# Clustered breakdown: how a line pair responds to voltage, spacing spread and length

A SiCOH dielectric fills the gap between two copper lines. The spacing $s$ is constant along one line pair but varies from pair to pair. This page treats a model of such pairs and asks:

**How do an early lifetime, a late lifetime and the late Weibull slope respond when**

1. the voltage is lowered,
2. the spacing spread is halved,
3. the lines are made longer?

One condition changes at a time. The lifetime $t_F$ is the time by which a fraction $F$ of the pairs has failed. "Early" means $F$ = 0.001 and "late" means $F$ = 0.99.

## The distribution

**Premises.** At fixed spacing, the survival probability is $\exp[-(t/\tau_s)^\beta]$, with the same $\beta$ for all spacings. The field is $V/s$, and the time scale follows a power law in it:

$$\tau_s=\tau_g\left(\frac{s}{s_g}\right)^n\left(\frac{V}{V_0}\right)^{-n}.$$

Here $s_g$ is the geometric mean spacing, $V_0$ the baseline voltage and $\tau_g$ the time scale at $s_g$ and $V_0$.

Define $\tau$ by $\tau^{-\beta}=\langle\tau_s^{-\beta}\rangle$, where the brackets average over pairs. The relative breakdown intensity $\Lambda=(\tau/\tau_s)^\beta$ then has unit mean. The last premise is that $\Lambda$ is gamma distributed with shape $C$:

$$p(\Lambda)=\frac{C^C\Lambda^{C-1}e^{-C\Lambda}}{\Gamma(C)}.$$

With $x=(t/\tau)^\beta$, averaging the survival probability $e^{-\Lambda x}$ gives

$$1-F=\int_0^\infty p(\Lambda)\,e^{-\Lambda x}\,d\Lambda=\left(\frac{C}{C+x}\right)^C,$$

$$\boxed{F=1-\left(1+\frac{x}{C}\right)^{-C}}$$

**Lifetime.** Write $L=-\ln(1-F)$. Solving for $t$ gives

$$t_F=\tau\left[C\left(e^{L/C}-1\right)\right]^{1/\beta}.$$

**Weibull slope.** The slope is the derivative of $\ln[-\ln(1-F)]=\ln C+\ln\ln(1+x/C)$ with respect to $\ln t$. With $y=\ln(1+x/C)=L/C$,

$$m=\beta\,\frac{1-e^{-y}}{y}=\beta\int_0^1 e^{-yq}\,dq.$$

The integral tends to 1 as $y\to0$ and falls as $y$ grows. The slope is therefore $\beta$ in the early tail and decreases towards high percentiles. At a given $F$, a smaller $C$ gives a smaller slope.

## From spacing spread to $C$

The moments of the gamma distribution are $\langle\Lambda^q\rangle=C^{-q}\,\Gamma(C+q)/\Gamma(C)$. The first and second derivatives of $\ln\langle\Lambda^q\rangle$ at $q=0$ are the mean and variance of $\ln\Lambda$:

$$\langle\ln\Lambda\rangle=\psi(C)-\ln C,\qquad \mathrm{var}(\ln\Lambda)=\psi_1(C),$$

where $\psi$ is the digamma function and $\psi_1$ its derivative.

Since $\ln\Lambda$ equals a constant minus $n\beta\ln s$, the standard deviation $\sigma$ of $\ln s$ fixes $C$. The condition $\langle\ln(s/s_g)\rangle=0$ fixes $\tau$. At $V=V_0$,

$$\psi_1(C)=(n\beta\sigma)^2,\qquad \tau=\tau_g\exp\left[\frac{\psi(C)-\ln C}{\beta}\right].$$

## Baseline

The assumed parameters are $\beta$ = 1.2, $n$ = 20, $\sigma$ = 0.04 and $\tau_g$ = 10⁶ s. They give $C$ = 1.52 and $\tau$ = 7.38 × 10⁵ s.

The early lifetime is 2340 s and the late lifetime is 1.26 × 10⁷ s. The Weibull slope is 1.20 at the early percentile and 0.376 at the late one. 

## Change 1: lower voltage

The voltage is lowered to 0.95 of its baseline value.

**Reasoning.** A lower field lengthens every $\tau_s$. The factor is the same for all spacings, so the distribution of $\Lambda$ and its shape $C$ stay as they were. Every percentile gains by the same factor, and the slope at a given $F$ does not change.

**Calculation.** The lifetime ratio is

$$\frac{t_F'}{t_F}=\left(\frac{V}{V_0}\right)^{-n},$$

which equals 2.79 at both percentiles.

## Change 2: half the spacing spread

The value of $\sigma$ is halved, while $s_g$ and the voltage stay fixed.

**Reasoning.** Since $\psi_1(C)=\sum_{k\ge0}(C+k)^{-2}$ decreases with $C$, a smaller spread means a larger $C$. Two consequences follow.

- **The early tail gains.** As $F\to0$, the lifetime ratio tends to the ratio of the two values of $\tau$. Comparing the sum with an integral gives $\psi_1(C)>\int_C^\infty dz/z^2=1/C$. Hence
$$\frac{d\ln\tau}{dC}=\frac{\psi_1(C)-1/C}{\beta}>0,$$
and $\tau$ rises.
- **The late tail loses.** The larger $C$ gives a steeper Weibull slope at every $F$, so the ratio of new to old lifetime falls steadily as $F$ rises. It tends to zero as $F\to1$, because $e^{L/C}$ grows more slowly for the larger $C$.

The old and new distributions therefore cross once. In terms of spacing, there are fewer narrow gaps that fail early and fewer wide gaps that survive long.

**Calculation.** The new shape is $C$ = 4.82, and $\tau$ rises to 9.14 × 10⁵ s. The early lifetime is multiplied by 1.24 and the late lifetime by 0.398. The crossing lies at $F$ = 0.653. The late slope rises from 0.376 to 0.773.

## Change 3: longer lines

The length is multiplied by $M$ = 4. At fixed spacing, equal lengths fail independently, and the first failure ends the life of the line pair. The effect depends on how the spacing varies along the added length:

- **3a, common spacing:** each long pair has one spacing throughout, drawn from the baseline distribution.
- **3b, independent spacings:** each of the $M$ segments of baseline length has its own independent draw.

**Reasoning.** Both cases offer $M$ times as many places to fail, so lifetimes shorten. To survive long, a pair in case 3a needs one favourable draw, while a pair in case 3b needs $M$ of them. Case 3b should therefore lose more at late percentiles.

**Calculation.** The survival probabilities are

$$S_a=\int_0^\infty p(\Lambda)\,e^{-M\Lambda x}\,d\Lambda=\left(1+\frac{Mx}{C}\right)^{-C},\qquad S_b=\left(1+\frac{x}{C}\right)^{-MC}.$$

In case 3a, $x$ is replaced by $Mx$. All lifetimes are multiplied by $M^{-1/\beta}$ = 0.315, and the slope at a given $F$ stays the same.

Case 3b has the boxed form with $x'=Mx$ and $C'=MC$. At a given $F$,

$$x'=C'\left(e^{L/C'}-1\right)=L+\frac{L^2}{2C'}+\frac{L^3}{6C'^2}+\dots$$

This sum decreases as $C'$ grows, so case 3b has the shorter lifetime at every $F$ between 0 and 1. As $F\to0$ the first term dominates, and the two cases agree. The early lifetime is multiplied by 0.315 and the late lifetime by 0.0922. The late slope rises to 0.841.

## Summary

| Change | Early lifetime, new/old | Late lifetime, new/old | Late slope |
|---|---|---|---|
| None | 1 | 1 | 0.376 |
| 1: lower voltage | 2.79 | 2.79 | 0.376 |
| 2: half the spacing spread | 1.24 | 0.398 | 0.773 |
| 3a: longer, common spacing | 0.315 | 0.315 | 0.376 |
| 3b: longer, independent spacings | 0.315 | 0.0922 | 0.841 |

A change that multiplies all intensities by one factor shifts the Weibull plot along $\ln t$. A change that alters $C$ also bends it, so its effect on a late lifetime cannot be read from the early tail alone.

The lifetime ratio $t_F'/t_F$ is plotted against the failed fraction $F$ for each change, with $\beta$ = 1.2, $n$ = 20 and a baseline spread $\sigma$ = 0.04; the voltage factor is 0.95 in change 1 and the length factor is 4 in changes 3a and 3b. Changes 1 and 3a give level lines, whereas the curves for changes 2 and 3b fall towards late percentiles. Change 2 turns from a gain into a loss at $F$ = 0.653, and change 3b starts out together with 3a and then drops below it.

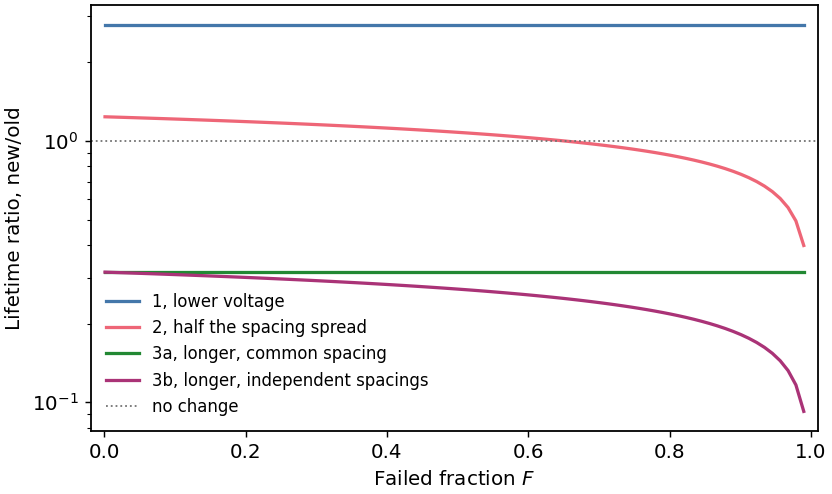

